\section*{Problem: a core repulsion integral between Na and Cl, and its gradient}

Four real, normalised s Gaussians form one repulsion integral between an Na core and a Cl core in NaCl. Functions $a$ and $b$ describe electron 1 and belong to Na; functions $c$ and $d$ describe electron 2 and belong to Cl. The letters also denote the exponents, for which the following model values are assumed:
\begin{equation}
\begin{aligned}
a&=400\ \text{\AA}^{-2}, & b&=80\ \text{\AA}^{-2},\\
c&=1000\ \text{\AA}^{-2}, & d&=250\ \text{\AA}^{-2}.
\end{aligned}
\end{equation}
The lattice constant is $5.64$ \AA{} at 300 K (compiled value, Wikipedia). In the rock-salt structure the nearest Na--Cl distance $R_0$ is half of it. Na lies at the origin and Cl at $x=+R_0$. The integral is
\begin{equation}
J=k\iint \frac{\phi_a(\mathbf r_1)\phi_b(\mathbf r_1)\,\phi_c(\mathbf r_2)\phi_d(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2,
\qquad k=\frac{e^2}{4\pi\varepsilon_0}.
\end{equation}

\begin{enumerate}
\item[(a)] With $a$ and $b$ centred on Na, and $c$ and $d$ on Cl, find $\partial J/\partial A_x$, $\partial J/\partial B_x$ and the gradient for a displacement of Na that carries both functions along.
\item[(b)] Bound the relative deviation of the last gradient from that of two point charges. At the same distance, find the value of $\alpha=pq/(p+q)$, with $p=a+b$ and $q=c+d$, at which the deviation is a fraction $0.01$.
\item[(c)] Function $a$ alone is now shifted by $\delta=0.02$ \AA{} towards Cl. Find the three gradients again.
\end{enumerate}

\section*{Solution, as notes to the single steps}

\paragraph{To ``the product of two Gaussians is a Gaussian''.}
Let $\mathbf A$ and $\mathbf B$ be the centres of $a$ and $b$, and set $\mu=ab/p$ and $\mathbf P=(a\mathbf A+b\mathbf B)/p$. Completing the square gives
\begin{equation}
a|\mathbf r-\mathbf A|^2+b|\mathbf r-\mathbf B|^2
=p|\mathbf r-\mathbf P|^2+\mu|\mathbf A-\mathbf B|^2 .
\label{square}
\end{equation}
The unnormalised product is therefore $K_{AB}\,e^{-p|\mathbf r-\mathbf P|^2}$ with $K_{AB}=e^{-\mu|\mathbf A-\mathbf B|^2}$. The centre $\mathbf A$ enters twice: through the height $K_{AB}$ and through the position $\mathbf P$. The two terms of the gradient come from these two places. For the other pair, $\mathbf Q=(c\mathbf C+d\mathbf D)/q$ and $K_{CD}=e^{-(cd/q)|\mathbf C-\mathbf D|^2}$.

\paragraph{To ``the Coulomb integral gives $F_0$''.}
Insert
\begin{equation}
\frac1{r_{12}}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2r_{12}^2}\,du .
\end{equation}
The integrand is positive, so the order of integration may be changed, and the space integral splits into three Cartesian factors. Write $X_{PQ}=P_x-Q_x$ and use $s=x_1-x_2$ in place of $x_1$. At fixed $s$, the rule \eqref{square} applied to $x_2$ leaves $\sqrt{\pi/(p+q)}\,e^{-\alpha(s-X_{PQ})^2}$. The same rule applied to $s$, with exponents $\alpha$ and $u^2$, gives the $x$ factor
\begin{equation}
\frac{\pi}{\sqrt{(p+q)(\alpha+u^2)}}\,
\exp\!\left(-\frac{\alpha u^2}{\alpha+u^2}X_{PQ}^2\right).
\end{equation}
Multiply the three factors and substitute $t^2=u^2/(\alpha+u^2)$. Then $\alpha+u^2=\alpha/(1-t^2)$ and $du=\sqrt\alpha\,(1-t^2)^{-3/2}dt$, so the powers of $1-t^2$ cancel. For unnormalised functions and without the factor $k$,
\begin{equation}
(ss|ss)=N K_{AB}K_{CD}F_0(T),\qquad
N=\frac{2\pi^{5/2}}{pq\sqrt{p+q}},\qquad T=\alpha R_{PQ}^2,
\label{ssss}
\end{equation}
where $R_{PQ}=|\mathbf P-\mathbf Q|$ and
\begin{equation}
F_n(T)=\int_0^1 t^{2n}e^{-Tt^2}\,dt .
\end{equation}

\paragraph{To ``differentiate with respect to $A_x$''.}
The integrand of $F_n$ is smooth on a finite interval, so differentiation under the integral is allowed and gives $dF_n/dT=-F_{n+1}$. The quantities $N$, $\mu$ and $\alpha$ contain exponents and no centres. With $X_{AB}=A_x-B_x$, the chain rule needs two derivatives:
\begin{equation}
\frac{\partial K_{AB}}{\partial A_x}=-2\mu X_{AB}K_{AB},\qquad
\frac{\partial T}{\partial A_x}=2\alpha X_{PQ}\frac{\partial P_x}{\partial A_x}=2\alpha\frac ap X_{PQ}.
\end{equation}
Hence
\begin{equation}
\frac{\partial (ss|ss)}{\partial A_x}
=-2NK_{AB}K_{CD}\left[\mu X_{AB}F_0(T)+\alpha\frac ap X_{PQ}F_1(T)\right].
\label{grad}
\end{equation}
The derivative with respect to $B_x$ follows by exchanging $a$ with $b$ and $\mathbf A$ with $\mathbf B$, which turns $X_{AB}$ into $-X_{AB}$.

\paragraph{To ``for normalised functions multiply by the norms''.}
The norm $(2a/\pi)^{3/4}$ does not depend on the centre, so it passes through the derivative. Collecting the norms into the overlaps
\begin{equation}
S_{ab}=\left(\frac{2\sqrt{ab}}{p}\right)^{3/2}K_{AB},\qquad
S_{cd}=\left(\frac{2\sqrt{cd}}{q}\right)^{3/2}K_{CD}
\end{equation}
turns \eqref{ssss} into
\begin{equation}
J=k\,S_{ab}S_{cd}\,2\sqrt{\frac{\alpha}{\pi}}\,F_0(T).
\label{Jnorm}
\end{equation}
The overlaps are dimensionless, $\sqrt\alpha$ is an inverse length and $k$ is an energy times a length, so $J$ is an energy.

\paragraph{To ``$F_1$ follows from $F_0$''.}
For $T>0$, the substitution $s=\sqrt T\,t$ in $F_0$ and an integration by parts in $F_1$ give
\begin{equation}
F_0=\frac12\sqrt{\frac{\pi}{T}}\,\operatorname{erf}\sqrt T,\qquad
F_1=\frac{F_0-e^{-T}}{2T}.
\end{equation}
Define
\begin{equation}
g(T)=\frac{4T^{3/2}}{\sqrt\pi}F_1(T)=\operatorname{erf}\sqrt T-2\sqrt{\frac T\pi}\,e^{-T}.
\end{equation}
With $T=\alpha R_{PQ}^2$ the factors of $\alpha$ cancel, and \eqref{grad} and \eqref{Jnorm} become
\begin{equation}
J=\frac{kS_{ab}S_{cd}}{R_{PQ}}\operatorname{erf}\sqrt T,\qquad
\frac{\partial J}{\partial A_x}=-2\mu X_{AB}J-\frac ap\,\frac{kS_{ab}S_{cd}X_{PQ}}{R_{PQ}^3}\,g(T).
\label{work}
\end{equation}

\paragraph{To ``at large $T$ this is the point-charge force''.}
Both $\operatorname{erf}\sqrt T$ and $g(T)$ tend to 1 as $T\to\infty$. In the derivative with respect to $A_x$ alone, the term with $X_{AB}$ survives this limit. It cancels when the derivatives for both centres of the pair are added, and $a/p+b/p=1$ then gives
\begin{equation}
\frac{\partial J}{\partial A_x}+\frac{\partial J}{\partial B_x}
=-\frac{kS_{ab}S_{cd}X_{PQ}}{R_{PQ}^3}\,g(T)
\;\longrightarrow\;-\frac{kS_{ab}S_{cd}X_{PQ}}{R_{PQ}^3}.
\label{sum}
\end{equation}
This is the energy gradient for two like point charges of magnitudes $eS_{ab}$ and $eS_{cd}$ at $\mathbf P$ and $\mathbf Q$. The force is its negative.

\paragraph{Numbers for (a).}
The combined exponents are $p=480\ \text{\AA}^{-2}$, $q=1250\ \text{\AA}^{-2}$, $\mu=66.7\ \text{\AA}^{-2}$ and $\alpha=346.8\ \text{\AA}^{-2}$. With $R_0=2.82$ \AA,
\begin{equation}
T=\alpha R_0^2=2758,\qquad S_{ab}=0.6435,\qquad S_{cd}=0.7155.
\end{equation}
The Coulomb factor is $k=14.40$ eV\,\AA, so \eqref{work} gives $J=2.351$ eV. Here $X_{AB}=0$ and $X_{PQ}=-R_0$. The gradients are
\begin{equation}
\begin{aligned}
\frac{\partial J}{\partial A_x}&=\frac ap\,\frac{kS_{ab}S_{cd}}{R_0^2}\,g(T)=0.695\ \text{eV/\AA},\\
\frac{\partial J}{\partial B_x}&=\frac bp\,\frac{kS_{ab}S_{cd}}{R_0^2}\,g(T)=0.139\ \text{eV/\AA},\\
\text{sum}&=0.834\ \text{eV/\AA}.
\end{aligned}
\end{equation}
The sum is the gradient for the displacement of Na with both functions. It is positive: moving Na towards Cl raises this repulsion, and the corresponding force on Na points away from Cl.

\paragraph{Numbers for (b).}
By \eqref{sum}, the relative deviation from the point-charge gradient is
\begin{equation}
1-g(T)=\operatorname{erfc}\sqrt T+2\sqrt{\frac T\pi}\,e^{-T}.
\end{equation}
For $x>0$, the factor $s/x$ exceeds 1 throughout $s>x$, so
\begin{equation}
\operatorname{erfc}x=\frac2{\sqrt\pi}\int_x^\infty e^{-s^2}ds
<\frac2{\sqrt\pi}\int_x^\infty\frac sx\,e^{-s^2}ds=\frac{e^{-x^2}}{x\sqrt\pi}.
\end{equation}
With $x=\sqrt T$ this yields
\begin{equation}
1-g(T)<e^{-T}\left(2\sqrt{\frac T\pi}+\frac1{\sqrt{\pi T}}\right).
\end{equation}
The decimal logarithm of the right-hand side is $-1196.0$ for the assumed exponents.

For the second question, differentiation gives $g'(T)=2\sqrt{T/\pi}\,e^{-T}>0$. Thus $g$ rises strictly from 0 to 1, and $1-g(T_1)=0.01$ has one root, $T_1=5.67$. At the distance $R_0$ it corresponds to
\begin{equation}
\alpha_1=\frac{T_1}{R_0^2}=0.713\ \text{\AA}^{-2}.
\end{equation}
The $\alpha$ of the core pairs lies above $\alpha_1$, so their deviation is smaller than the chosen fraction.

\paragraph{Numbers for (c).}
Now $X_{AB}=\delta$ and $P_x=a\delta/p$. The distance between the pair centres becomes $R_{PQ}=R_0-a\delta/p=2.8033$ \AA. The factor $K_{AB}=e^{-\mu\delta^2}=0.9737$ lowers the overlap to $S_{ab}=0.6266$, and \eqref{work} gives $J=2.303$ eV. The two parts of the derivative with respect to $A_x$ are
\begin{equation}
\begin{aligned}
-2\mu\delta J&=-6.141\ \text{eV/\AA},\\
\frac ap\,\frac{kS_{ab}S_{cd}}{R_{PQ}^2}\,g(T)&=0.685\ \text{eV/\AA}.
\end{aligned}
\end{equation}
The three gradients are therefore
\begin{equation}
\begin{aligned}
\frac{\partial J}{\partial A_x}&=-5.457\ \text{eV/\AA},\\
\frac{\partial J}{\partial B_x}&=6.278\ \text{eV/\AA},\\
\text{sum}&=0.821\ \text{eV/\AA}.
\end{aligned}
\end{equation}

\paragraph{To the negative sign of $\partial J/\partial A_x$ in (c).}
A further shift of $a$ towards Cl brings the pair charge closer, which raises $J$, but it also reduces the overlap with $b$ and so the charge itself, which lowers $J$. Since $\mu p/a=b$, the ratio of the magnitudes of the two parts tends at large $T$ to
\begin{equation}
\frac{2\mu\delta\,J}{(a/p)\,kS_{ab}S_{cd}/R_{PQ}^2}\;\longrightarrow\;2b\,\delta R_{PQ}=8.97.
\end{equation}
The loss of charge wins here. At fixed $\delta>0$ the ratio grows with $R_{PQ}$, so a larger distance does not turn the derivative for one centre into a point-charge gradient. The sum over both centres has that limit, because a common displacement leaves $K_{AB}$ unchanged.

The gradients for the two single centres move far apart in opposite directions as $a$ is shifted towards Cl, while their sum changes little. The derivative $\partial J/\partial A_x$ starts positive and changes sign well before the shift $\delta=0.02$ \AA{} of (c), which the vertical line marks. The curves show the three gradients as functions of $\delta$, with the assumed exponents, the centre of $b$ on Na and $R_0=2.82$ \AA{} held fixed.

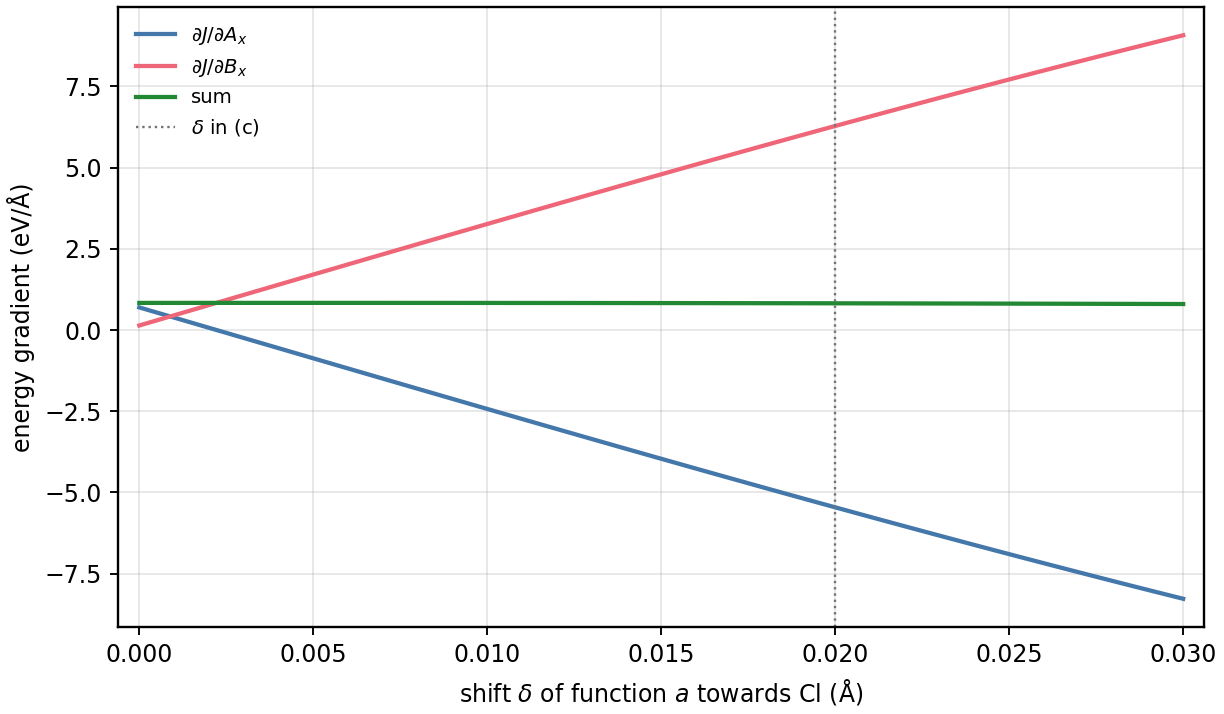

